\section*{Threshold behaviour at the critical nuclear charge}

\subsection*{The Hamiltonian and its threshold}

Two non-relativistic electrons move around a fixed point nucleus whose charge $Z$ is a continuous parameter. Measure lengths in units of $1/Z$ bohr and energies in units of $Z^2$ hartree, and put $\lambda=1/Z$. The Hamiltonian is
\begin{equation}
h(\lambda)=h_0+\lambda W,\qquad h_0=T-\frac1{r_1}-\frac1{r_2},\qquad W=\frac1{r_{12}},
\end{equation}
with $T=-\frac12(\nabla_1^2+\nabla_2^2)$. Li$^+$ has $\lambda=1/3$ and H$^-$ has $\lambda=1$. Wave functions are real, $\nabla$ and $d\tau$ refer to all six coordinates, $\rho=\max(r_1,r_2)$ and $r_<=\min(r_1,r_2)$.

By the Hunziker--van Winter--Zhislin theorem, the continuum for $\lambda\ge0$ begins at $-1/2$, the energy of one electron in the orbital $\phi(r)=e^{-r}/\sqrt\pi$. Let $E(\lambda)$ be the bottom of the spectrum and $B=-1/2-E$ the binding energy. Where $B>0$ there is a normalised ground state $\psi_\lambda$. By the Perron--Frobenius theorem a ground state is non-degenerate and positive, hence rotationally invariant and symmetric in the two electrons.

The variational principle makes $B$ the supremum of $-\langle h_0+\frac12\rangle-\lambda\langle W\rangle$ over normalised functions. Each function contributes a falling straight line in $\lambda$, so $B$ is convex, continuous and non-increasing. It reaches zero at
\begin{equation}\label{crit}
\lambda_c=\frac1{Z_c}=\sup\frac{-\langle h_0+\frac12\rangle}{\langle W\rangle}.
\end{equation}
Lieb's theorem, that binding $N$ electrons requires $N<2Z+1$, gives $\lambda_c\le2$.

\begin{quote}\textbf{Predict.} An electron far from a core of $N-1$ electrons sees the net charge $Z-N+1$. What must be shown for the tail of the potential to be repulsive at threshold?\end{quote}

We need $Z_c<N-1$, which for $N=2$ means $\lambda_c>1$. One trial function suffices. Take the symmetrised product of normalised $1s$ orbitals with exponents $1$ and $b$. Adding the direct and exchange parts in the numerator and in the denominator of (\ref{crit}) gives
\begin{equation}
\lambda_c\ge\frac{b-b^2/2+32b^3/(1+b)^6}{b(1+3b+b^2)/(1+b)^3+20b^3/(1+b)^5}.
\end{equation}
At $b=1/4$ the right side is 1.046. Therefore $q=\lambda_c-1$ is positive.

Write $\delta=\lambda_c-\lambda$. Each route below establishes three statements: a normalisable state $\psi_c$ exists at $\lambda_c$; the leading exponential factor in its decay is $\exp(-\sqrt{8qr})$, where $r$ is the radius of the outer electron; and
\begin{equation}\label{linear}
B=\sigma\delta+o(\delta)\quad(\delta\to0^+),\qquad
\sigma=\frac{\int W\psi_c^2\,d\tau}{\int\psi_c^2\,d\tau}.
\end{equation}

\subsection*{Route A: solve the outer equation and match}

\paragraph{The outer equation.}
By the shell theorem, the repulsion averaged over the core orbital is, with $r=r_1$,
\begin{equation}\label{static}
v(r)=\int\frac{\phi(r_2)^2}{r_{12}}\,d^3r_2=\frac1r-\Bigl(1+\frac1r\Bigr)e^{-2r}.
\end{equation}
This route adopts a one-channel premise. Beyond a radius $\rho=a$ the wave function is taken to be
\begin{equation}\label{channel}
\psi=\phi(r_<)\,\frac{u(\rho)}{\sqrt{8\pi}\,\rho},
\end{equation}
and terms containing the exponential tail of the core at radii beyond $a$ are dropped. The outer region then contributes $\int_a^\infty u^2dr$ to the norm, $v$ becomes $1/r$, and the outer electron moves in the potential $(\lambda-1)/r$:
\begin{equation}\label{radial}
u''=\Bigl(\kappa^2+\frac{2p}{r}\Bigr)u,\qquad \kappa^2=2B,\quad p=\lambda-1>0.
\end{equation}

\begin{quote}\textbf{Predict.} The decay length $1/\kappa$ diverges at threshold. Does the state spread without limit?\end{quote}

To decide, seek the decaying solution as a Laplace integral, $u=r\int_\kappa^\infty e^{-tr}g(t)\,dt$. Insert this in (\ref{radial}) and remove the factor $r$ by an integration by parts. The equation is satisfied if $(t^2-\kappa^2)g'=2pg$ and $(t^2-\kappa^2)g$ vanishes at $t=\kappa$. Hence
\begin{equation}\label{laplace}
u(r)=r\int_\kappa^\infty e^{-tr}\Bigl(\frac{t-\kappa}{t+\kappa}\Bigr)^{p/\kappa}dt.
\end{equation}
Since $\ln[(t+\kappa)/(t-\kappa)]\ge2\kappa/t$, the kernel $g$ is at most $e^{-2p/t}$. It tends to $e^{-2q/t}$ as $\kappa\to0$ and $p\to q$. The repulsion thus suppresses the small values of $t$, which are the slowly decaying components. The limit is an integral representation of the modified Bessel function $K_1$:
\begin{equation}
u_c(r)=r\int_0^\infty e^{-tr-2q/t}dt=xK_1(x),\qquad x=\sqrt{8qr}.
\end{equation}

\begin{quote}\textbf{Predict.} Find the maximum of the exponent $-tr-2q/t$. How does $u_c$ fall at large $r$?\end{quote}

The maximum lies at $t=\sqrt{2q/r}$ and has the value $-x$. The Gaussian integral around it gives $u_c\sim\sqrt{\pi x/2}\,e^{-x}$, that is,
\begin{equation}\label{tail}
u_c\sim\mathrm{const}\times r^{1/4}\exp\bigl(-\sqrt{8qr}\bigr).
\end{equation}
This function is square integrable. Moreover, for $p\ge q/2$ the bound on $g$ puts every solution (\ref{laplace}) below one square-integrable function, namely $u_c$ with $q/2$ in place of $q$. The state does not spread without limit, and dominated convergence lets us take the threshold limit inside the outer integrals.

\paragraph{Matching.}
Rescale each solution so that $u(a)=1$, and put $L=u'(a)$. Equation (\ref{radial}) gives $(u_cu'-uu_c')'=2(B-\delta/r)uu_c$. Integration from $a$ to infinity yields
\begin{equation}\label{out}
L^{\rm out}-L_c^{\rm out}=-2\int_a^\infty\Bigl(B-\frac{\delta}{r}\Bigr)uu_c\,dr.
\end{equation}
For $\rho<a$ keep the full two-electron equation, with boundary values (\ref{channel}) and $u(a)=1$. Define $L^{\rm in}$ as the value of $u'(a)$ obtained by projecting the interior solution on $\phi$. The second premise of this route is that the interior solution and $L^{\rm in}$ depend continuously on $B$ and $\lambda$ near threshold. The Schr\"odinger equations for $\psi$ and $\psi_c$ give $\psi_c\nabla^2\psi-\psi\nabla^2\psi_c=2(B-\delta W)\psi\psi_c$, and Green's theorem turns this into
\begin{equation}\label{in}
L^{\rm in}-L_c^{\rm in}=2\int_{\rho<a}(B-\delta W)\psi\psi_c\,d\tau.
\end{equation}
Each of the two faces $r_1=a$ and $r_2=a$ supplies half of the left side.

A bound state requires $L^{\rm in}=L^{\rm out}$. By continuity this equality persists at $\lambda_c$, so the interior solution joins the tail (\ref{tail}) and forms a normalisable threshold state. Equating (\ref{out}) and (\ref{in}) now gives
\begin{equation}\label{ratio}
\frac B\delta=\frac{\int_{\rho<a}W\psi\psi_c\,d\tau+\int_a^\infty uu_c\,dr/r}{\int_{\rho<a}\psi\psi_c\,d\tau+\int_a^\infty uu_c\,dr}.
\end{equation}

\begin{quote}\textbf{Predict.} Which of the four integrals could make this ratio vanish at threshold?\end{quote}

The outer integral in the denominator would do so if it diverged. To evaluate the limits, use $dr=x\,dx/(4q)$. The antiderivative of $x^3K_1^2$ is $x^4(K_1^2-K_2^2)/6$, and that of $xK_1^2$ is $x^2(K_1^2-K_0K_2)/2$. With the Bessel functions taken at $x=\sqrt{8qa}$,
\begin{equation}\label{closed}
N_{\rm out}=\int_a^\infty u_c^2\,dr=\frac a3\Bigl(\frac{K_2^2}{K_1^2}-1\Bigr),\qquad
W_{\rm out}=\int_a^\infty\frac{u_c^2}{r}\,dr=\frac{K_0K_2}{K_1^2}-1.
\end{equation}
Both are finite. Call the limits of the interior integrals $N_{\rm in}$ and $W_{\rm in}$. Then $B/\delta$ tends to $(W_{\rm in}+W_{\rm out})/(N_{\rm in}+N_{\rm out})$. In the outer region $1/r$ is the core average of $W$, so this ratio is $\sigma$, and (\ref{linear}) follows.

\subsection*{Route B: inequalities for the full Hamiltonian}

\paragraph{The energy cost of being far out.}
Fix numbers $0<q_2<q_1<q$. We first bound $h+\frac12$ from below on functions $\Phi$ that vanish for $\rho<R$, with $R$ large.

\begin{quote}\textbf{Predict.} Which costs less energy: one electron far out, or both?\end{quote}

Separate the cases with a small $\epsilon<1/2$ and smooth functions $\chi_0,\chi_1,\chi_2$ of $r_2/r_1$ whose squares sum to one. Let $\chi_1$ vanish unless $r_2<2\epsilon r_1$, let $\chi_2$ be its mirror image, and let $\chi_0$ vanish unless $r_<>\epsilon\rho$. The product rule gives
\begin{equation}
\langle\Phi|h|\Phi\rangle=\sum_k\langle\chi_k\Phi|h|\chi_k\Phi\rangle-\frac12\int\Phi^2\sum_k|\nabla\chi_k|^2\,d\tau.
\end{equation}
Because the $\chi_k$ depend on a ratio of lengths, the sum of squared gradients is at most a constant times $1/\rho^2$.

On the support of $\chi_1$, the hydrogenic energy of electron 2 is at least $-1/2$, the kinetic energy of electron 1 is non-negative, and $r_{12}\le(1+2\epsilon)\rho$. There, and likewise for $\chi_2$,
\begin{equation}
h+\frac12\ge\Bigl(\frac{\lambda}{1+2\epsilon}-1\Bigr)\frac1\rho.
\end{equation}
On the support of $\chi_0$, discarding $T$ and $\lambda W$ leaves $h+\frac12\ge\frac12-(1+1/\epsilon)/\rho$. Removing both electrons therefore costs a finite energy, while the bound for one falls as $1/\rho$.

Choose $\epsilon$ and $\lambda_1<\lambda_c$ so that $\lambda_1/(1+2\epsilon)-1>q_1$. For sufficiently large $R$ the margin absorbs the $1/\rho^2$ term, and
\begin{equation}\label{barrier}
\langle\Phi|h+{\textstyle\frac12}|\Phi\rangle\ge q_1\int\frac{\Phi^2}{\rho}\,d\tau
\qquad(\lambda_1\le\lambda\le\lambda_c).
\end{equation}

\paragraph{A bound on the tail.}
Let $f$ be a bounded function with bounded gradient. Multiply $(h-E)\psi_\lambda=0$ by $f^2\psi_\lambda$ and integrate by parts:
\begin{equation}\label{weight}
\langle f\psi_\lambda|h-E|f\psi_\lambda\rangle=\frac12\int|\nabla f|^2\psi_\lambda^2\,d\tau.
\end{equation}

\begin{quote}\textbf{Predict.} Put $f=e^{F(\rho)}$. How fast may $F$ grow if the right side is to stay below the barrier (\ref{barrier})?\end{quote}

Since $|\nabla\rho|=1$, we need $\frac12F'^2<q_1/\rho$. The choice $F=\sqrt{8q_2\rho}$ gives $\frac12F'^2=q_2/\rho$. To meet the conditions on $f$, cap $F$ at a value $M$, and multiply $e^F$ by a cutoff that rises from zero at $\rho=R$ to one at $\rho=R+1$.

As $E\le-1/2$, the left side of (\ref{weight}) is at least $q_1\int f^2\psi_\lambda^2\,d\tau/\rho$. On the right, the region $\rho>R+1$ contributes at most $q_2\int f^2\psi_\lambda^2\,d\tau/\rho$. The shell between $R$ and $R+1$ contributes at most a constant $C$, independent of $M$ and $\lambda$ because $\psi_\lambda$ is normalised. Subtract and let $M\to\infty$:
\begin{equation}\label{agmon}
\int_{\rho>R+1}\exp\bigl(2\sqrt{8q_2\rho}\bigr)\frac{\psi_\lambda^2}{\rho}\,d\tau\le\frac{C}{q_1-q_2}.
\end{equation}
The bound does not contain $B$, so no probability escapes to infinity as $\lambda\to\lambda_c$.

\paragraph{The threshold state.}
The hydrogenic inequality $-\frac14\nabla_i^2-1/r_i\ge-1$ gives $h\ge T/2-2$, so $\langle T\rangle\le3$ in every $\psi_\lambda$. Rellich's theorem then supplies a sequence $\lambda\to\lambda_c$ along which $\psi_\lambda$ converges on bounded regions. By (\ref{agmon}) it converges in norm in the whole space. The limit $\psi_c$ has norm one and satisfies $h(\lambda_c)\psi_c=-\frac12\psi_c$. It is the non-degenerate ground state, so every such sequence has the same limit. By Fatou's lemma it obeys (\ref{agmon}) for each $q_2<q$.

\begin{quote}\textbf{Predict.} Use $\psi_c$ as a trial function at $\lambda$, and $\psi_\lambda$ as a trial function at $\lambda_c$. What follows for $B/\delta$?\end{quote}

The first choice gives $E\le-\frac12-\delta\sigma$. The second gives $-\frac12\le E+\delta\langle W\rangle_\lambda$. Together,
\begin{equation}
\sigma\le\frac B\delta\le\langle W\rangle_\lambda.
\end{equation}
Hardy's inequality, $\|W\psi\|\le2\|\nabla_1\psi\|$, and the bound on $\langle T\rangle$ keep $\|W\psi_\lambda\|$ bounded. Therefore
\begin{equation}
|\langle W\rangle_\lambda-\sigma|\le\|\psi_\lambda-\psi_c\|\,\bigl(\|W\psi_\lambda\|+\|W\psi_c\|\bigr)\to0.
\end{equation}
The two bounds on $B/\delta$ close, which proves (\ref{linear}) with $0<\sigma<\infty$.

\paragraph{The decay cannot be faster.}
Inequality (\ref{agmon}) bounds the tail from above. For a bound from below, use positivity to write $\psi_c=\phi(r_2)e^w$. The Schr\"odinger equation becomes
\begin{equation}
\nabla_1^2w+|\nabla_1w|^2+\phi^{-2}\nabla_2\cdot(\phi^2\nabla_2w)+|\nabla_2w|^2=2\Bigl(\frac{\lambda_c}{r_{12}}-\frac1{r_1}\Bigr).
\end{equation}

\begin{quote}\textbf{Predict.} Average over electron 2 with weight $\phi^2$. Which terms vanish or have a definite sign?\end{quote}

Harnack's inequality and the local gradient estimate for Coulomb potentials keep $\nabla w$ bounded, so the divergence term integrates to zero. The term $|\nabla_2w|^2$ is non-negative. The average of $|\nabla_1w|^2$ is at least $|\nabla_1\bar w|^2$, where $\bar w(r)$ is the average of $w$ and $r=r_1$. By (\ref{static}), $v<1/r$, so the right side averages to less than $2q/r$. The positive function $U=re^{\bar w}$ thus satisfies $U''\le(2q/r)U$.

Compare it with $Y=e^{-x}$, where $x=\sqrt{8qr}$. Differentiation gives
\begin{equation}
Y''=\Bigl(\frac{2q}{r}+\frac{x}{4r^2}\Bigr)Y\ge\frac{2q}{r}\,Y.
\end{equation}
Choose $c_0>0$ so that $D=U-c_0Y$ is non-negative at $r=R$. Since $U>0$ and $Y\to0$, a negative value of $D$ further out would imply a negative minimum. There $D''\le(2q/r)D<0$, which is impossible at a minimum. So $U\ge c_0Y$, and Jensen's inequality gives
\begin{equation}
r\int\phi(r_2)\psi_c\,d^3r_2\ge U\ge c_0\exp\bigl(-\sqrt{8qr}\bigr)\qquad(r\ge R).
\end{equation}
By the Cauchy--Schwarz inequality, $\int\psi_c^2\,d^3r_2\ge c_0^2e^{-2x}/r^2$. With $q_2=q$, the integral in (\ref{agmon}) for $\psi_c$ then diverges at least as $\int dr/r$. It is finite for $q_2<q$ and infinite for $q_2\ge q$, which fixes the exponent as $\sqrt{8qr}$.

\subsection*{What each route assumes}

Both routes use the non-relativistic Hamiltonian with a fixed nucleus, the theorems on its spectrum quoted at the start, and $q>0$, which the trial function proved.

Route A adds two premises: the product form (\ref{channel}) with an undistorted core beyond $a$, and continuity of the interior solution. The prefactor $r^{1/4}$ in (\ref{tail}) and the integrals (\ref{closed}) are results of that one-channel model.

Route B assumes no form for the wave function. It uses the variational principle, positivity of the ground state, Rellich's theorem and the inequalities named along the way. It establishes the threshold state, the exponent and the slope for the full Hamiltonian, and leaves the prefactor of the tail undetermined.

\begin{quote}\textbf{Predict.} Where does each argument need the repulsive tail, and what replaces the linear law without it?\end{quote}

Route B needs room for $0<q_2<q_1<q$ to obtain a growing weight. In Route A, $K_2/K_1\sim2/x$ at small $x$, so $N_{\rm out}\sim1/(6q)$ diverges as $q\to0$. Now set the outer potential to zero for all $\lambda$ in the one-channel model. Then $u=e^{-\kappa(r-a)}$, the threshold solution is a constant and cannot be normalised, and $L^{\rm out}=-\kappa$. Matching to (\ref{in}) gives $-\kappa=\kappa^2N_{\rm in}-2\delta W_{\rm in}$ to leading order. Hence $B\sim2W_{\rm in}^2\delta^2$: without the tail the binding vanishes quadratically.

\subsection*{From Li$^+$ and H$^-$ to the critical charge}

For a Ritz calculation use coordinates $\xi,\eta,\zeta\ge0$ defined by $r_1=\eta+\zeta$, $r_2=\xi+\zeta$ and $r_{12}=\xi+\eta$. The volume element is proportional to $J\,d\xi\,d\eta\,d\zeta$ with $J=r_1r_2r_{12}$. For a normalised symmetric function $\langle T\rangle=\int|\nabla_1\psi|^2d\tau$, and the chain rule gives
\begin{equation}
J|\nabla_1\psi|^2=\eta(\xi+\zeta)(\xi+\eta+\zeta)(\partial_\eta\psi)^2+\xi\zeta(\xi+\zeta)(\partial_\xi\psi-\partial_\zeta\psi)^2.
\end{equation}
Choose the basis
\begin{equation}
\bigl(e^{-\alpha_i\xi-\alpha_j\eta}+e^{-\alpha_j\xi-\alpha_i\eta}\bigr)\zeta^me^{-3\zeta/2},\qquad\alpha_i=(9/5)^{1-i},
\end{equation}
with $0\le j\le i\le5$ and $0\le m\le3$. Every matrix element is a sum of products of integrals $\int_0^\infty t^ne^{-\alpha t}dt=n!/\alpha^{n+1}$. Diagonalisation gives the scaled binding energies $B_R=0.30883$ for Li$^+$ and $B_R=0.02775$ for H$^-$.

\begin{quote}\textbf{Predict.} Extend the straight line through these two points to $B=0$. Does it fall short of $\lambda_c$ or overshoot?\end{quote}

A convex function lies on or above the extension of any of its chords, so a line through two positive values of $B$ cannot overshoot. The line through the two Ritz values reaches zero at $\lambda=1.066$. Maximising (\ref{crit}) in the basis gives a larger value: the lowest eigenvalue of the matrix of $h_0+\frac12$, with the matrix of $W$ as metric, is $-\lambda_R$, where
\begin{equation}
\lambda_c\ge\lambda_R\approx1.0977,\qquad Z_c\le Z_R=1/\lambda_R\approx0.9110.
\end{equation}
With $\lambda_R$ as the estimate of $\lambda_c$, the threshold state decays as $\exp(-0.884\sqrt r)$ in scaled units. The quotient $B_R(\lambda_R-\delta)/\delta$ at $\delta=0.0001$ estimates the slope as $\sigma\approx0.246$.

The plot below shows the Ritz binding energy $B_R$ against $\lambda$, together with the line through Li$^+$ and H$^-$ and the linear law $\sigma(\lambda_R-\lambda)$. Because the curve is convex, it lies above the first line beyond H$^-$, so that line reaches zero at $\lambda=1.066$ while binding persists up to $\lambda_R\approx1.0977$. There the curve meets the threshold with a finite slope and has the linear law as its tangent.

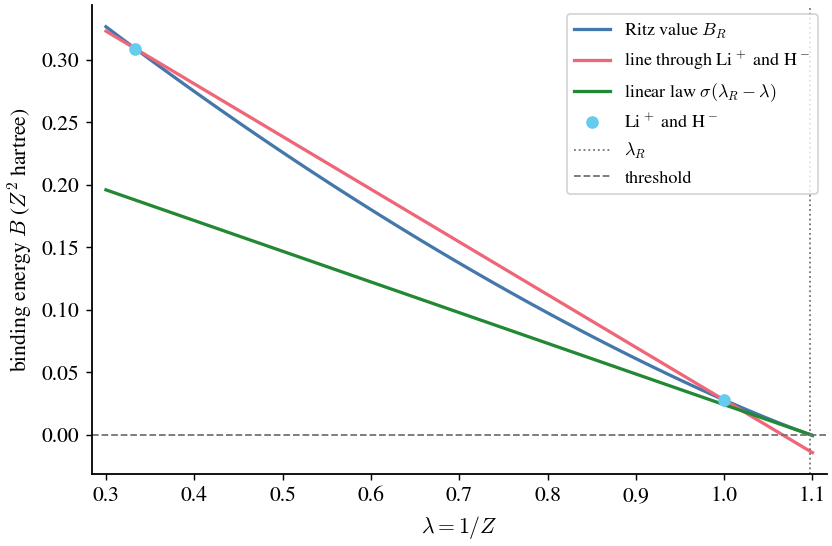

Finally, undo the scaling. The ionisation energy is $Z^2B$ hartree and $\delta=(Z-Z_c)/(ZZ_c)$. To first order in $Z-Z_c$ the ionisation energy is therefore $\sigma(Z-Z_c)$ hartree, where $\sigma$ is the expectation value of $1/r_{12}$ in the threshold state in scaled units.